\section*{Mixture rules for a thermal conductivity gauge: a slip with $\phi_{ij}$}

\textbf{Setting.} Dilute CO$_2$ (1) and N$_2$ (2) between a hot wire (radius $r_w$) and a coaxial tube ($r_t$). Premises: continuum regime, radial conduction alone, uniform $\lambda$. Fourier's law gives the heat loss per length
\begin{equation}
q=\frac{2\pi\lambda\,\Delta T}{\ln(r_t/r_w)},
\end{equation}
so at fixed $\Delta T$ a relative error in $\lambda$ is the same relative error in $q$.

Data: $M_1=44.01$ amu, $M_2=28.01$ amu, mole fraction $x_1=0.5$, $x_2=1-x_1$. Assumed model values for the pure gases, at one temperature: viscosities $\mu_1=15$ and $\mu_2=18$ $\mu$Pa\,s; conductivities $\lambda_1=0.017$ and $\lambda_2=0.026$ W/(m\,K).

\subsection*{Wrong attempt (the answer is false)}
Mason--Saxena rule, with empirical coefficient $\kappa=1.065$:
\begin{equation}
\lambda=\sum_i\frac{\lambda_i}{1+\kappa\sum_{j\neq i}x_j\phi_{ij}/x_i},
\end{equation}
\begin{equation}
\phi_{ij}=\frac{\left[1+(\mu_i/\mu_j)^{1/2}(M_j/M_i)^{1/4}\right]^2}{\sqrt{8(1+M_i/M_j)}}.
\end{equation}
This gives $\phi_{12}=0.727$. A 1--2 collision is also a 2--1 collision, so
\begin{equation}
\phi_{21}=\phi_{12}\qquad\text{(wrong)}
\end{equation}
and $\lambda=0.0242$ W/(m\,K) (wrong).

\subsection*{Symptom}
Swap the labels of the gases and repeat the argument. The coefficient computed first is now $1.37$; used for both gases, it gives $\lambda=0.0175$ W/(m\,K). One mixture has acquired two conductivities.

\subsection*{Faulty line}
$\phi_{21}=\phi_{12}$. Collision symmetry gives $\mu_{12}=\mu_{21}$ for the cross viscosity defined below. But $\phi_{ij}$ also contains $\mu_i$ and the masses in a fixed order.

\subsection*{Mended derivation}
First Chapman--Enskog approximation: $\mu=\sum_i x_ib_i$ with $\sum_jH_{ij}b_j=x_i$, where
\begin{equation}
H_{ii}=\frac{x_i^2}{\mu_i}+\sum_{j\ne i}\frac{2x_ix_j}{\mu_{ij}}\frac{M_iM_j}{(M_i+M_j)^2}\left(\frac{5}{3A^*_{ij}}+\frac{M_j}{M_i}\right),
\end{equation}
\begin{equation}
H_{ij}=-\frac{2x_ix_j}{\mu_{ij}}\frac{M_iM_j}{(M_i+M_j)^2}\left(\frac{5}{3A^*_{ij}}-1\right)\quad(i\ne j).
\end{equation}
$A^*_{ij}$ is the ratio of reduced collision integrals $\Omega^{(2,2)*}/\Omega^{(1,1)*}$.

Closure: set $A^*_{ij}=5/3$. The off-diagonal elements vanish, $b_i=x_i/H_{ii}$, and with $\phi_{ii}=1$
\begin{equation}
\mu=\sum_i\frac{x_i\mu_i}{\sum_jx_j\phi_{ij}},\qquad
\phi_{ij}=\frac{2\mu_i}{\mu_{ij}}\frac{M_j}{M_i+M_j}\quad(i\neq j).
\end{equation}

Model $\mu_{ij}$ by rigid-sphere scaling, with a common constant $C$:
\begin{equation}
\mu_i=\frac{C\sqrt{M_i}}{\sigma_i^2},\quad
\mu_{ij}=\frac{C}{\sigma_{ij}^2}\sqrt{\frac{2M_iM_j}{M_i+M_j}},\quad
\sigma_{ij}=\frac{\sigma_i+\sigma_j}{2}.
\end{equation}
Then $\sigma_j/\sigma_i=(\mu_i/\mu_j)^{1/2}(M_j/M_i)^{1/4}$. Eliminating the diameters gives the $\phi_{ij}$ of the attempt, and the mixture formula is Wilke's rule. Since $\mu_{ij}=\mu_{ji}$,
\begin{equation}
\phi_{ji}=\phi_{ij}\,\frac{\mu_j}{\mu_i}\,\frac{M_i}{M_j}.
\end{equation}

For $x_i>0$, Wilke's rule reads
\begin{equation}
\mu=\sum_i\frac{\mu_i}{1+\sum_{j\ne i}x_j\phi_{ij}/x_i}.
\end{equation}
Mason--Saxena adopts this form as a model, with $\mu_i\to\lambda_i$ in the numerator and $\phi_{ij}\to\kappa\phi_{ij}$.

\subsection*{Size of the error}
Now $\phi_{21}=1.37$, and
\begin{equation}
\lambda=0.0202\ \text{W/(m\,K)}.
\end{equation}
In this model the attempt put $\lambda$, and hence $q$, too high by $20.3$\,\%. The same slip in Wilke's rule raises $\mu$ by $17.4$\,\%.

As a composition reading: the faulty curve returns the mended $\lambda$ at $x_1=0.827$, instead of $0.5$.

The faulty rule gives a higher $\lambda$ than the mended one at every composition between the pure gases, where the two agree. Both are plotted against $x_1$, with the pure-gas viscosities and conductivities and $\kappa=1.065$ held fixed. The horizontal line marks the mended $\lambda$ at $x_1=0.5$; it meets the faulty curve only at $x_1=0.827$.

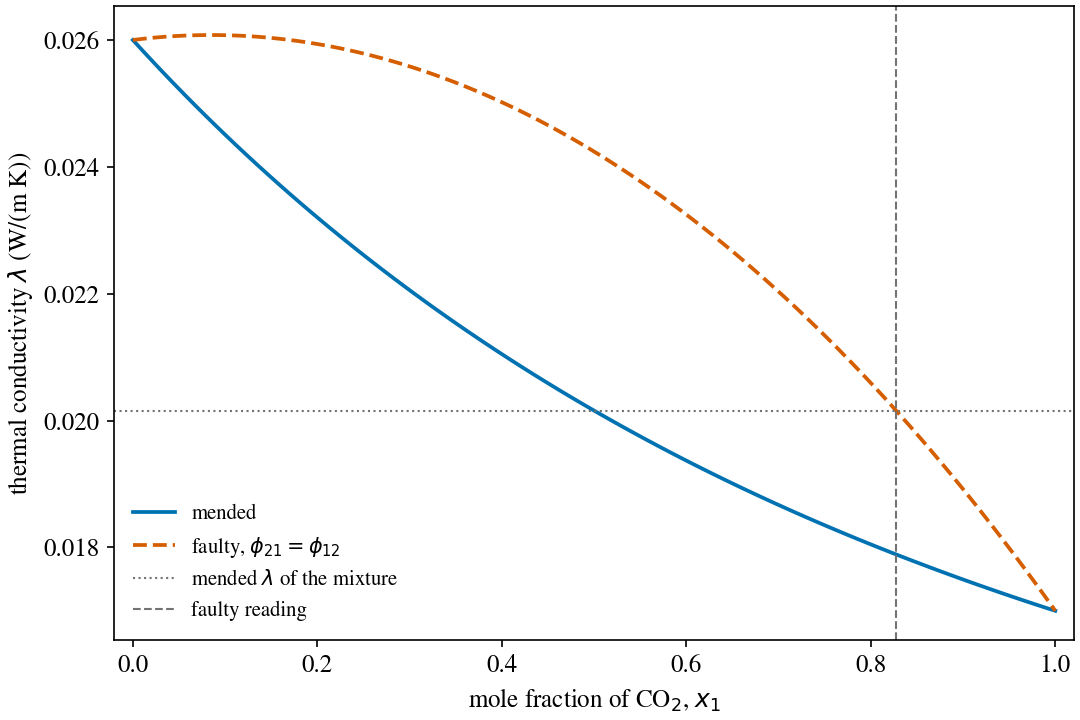

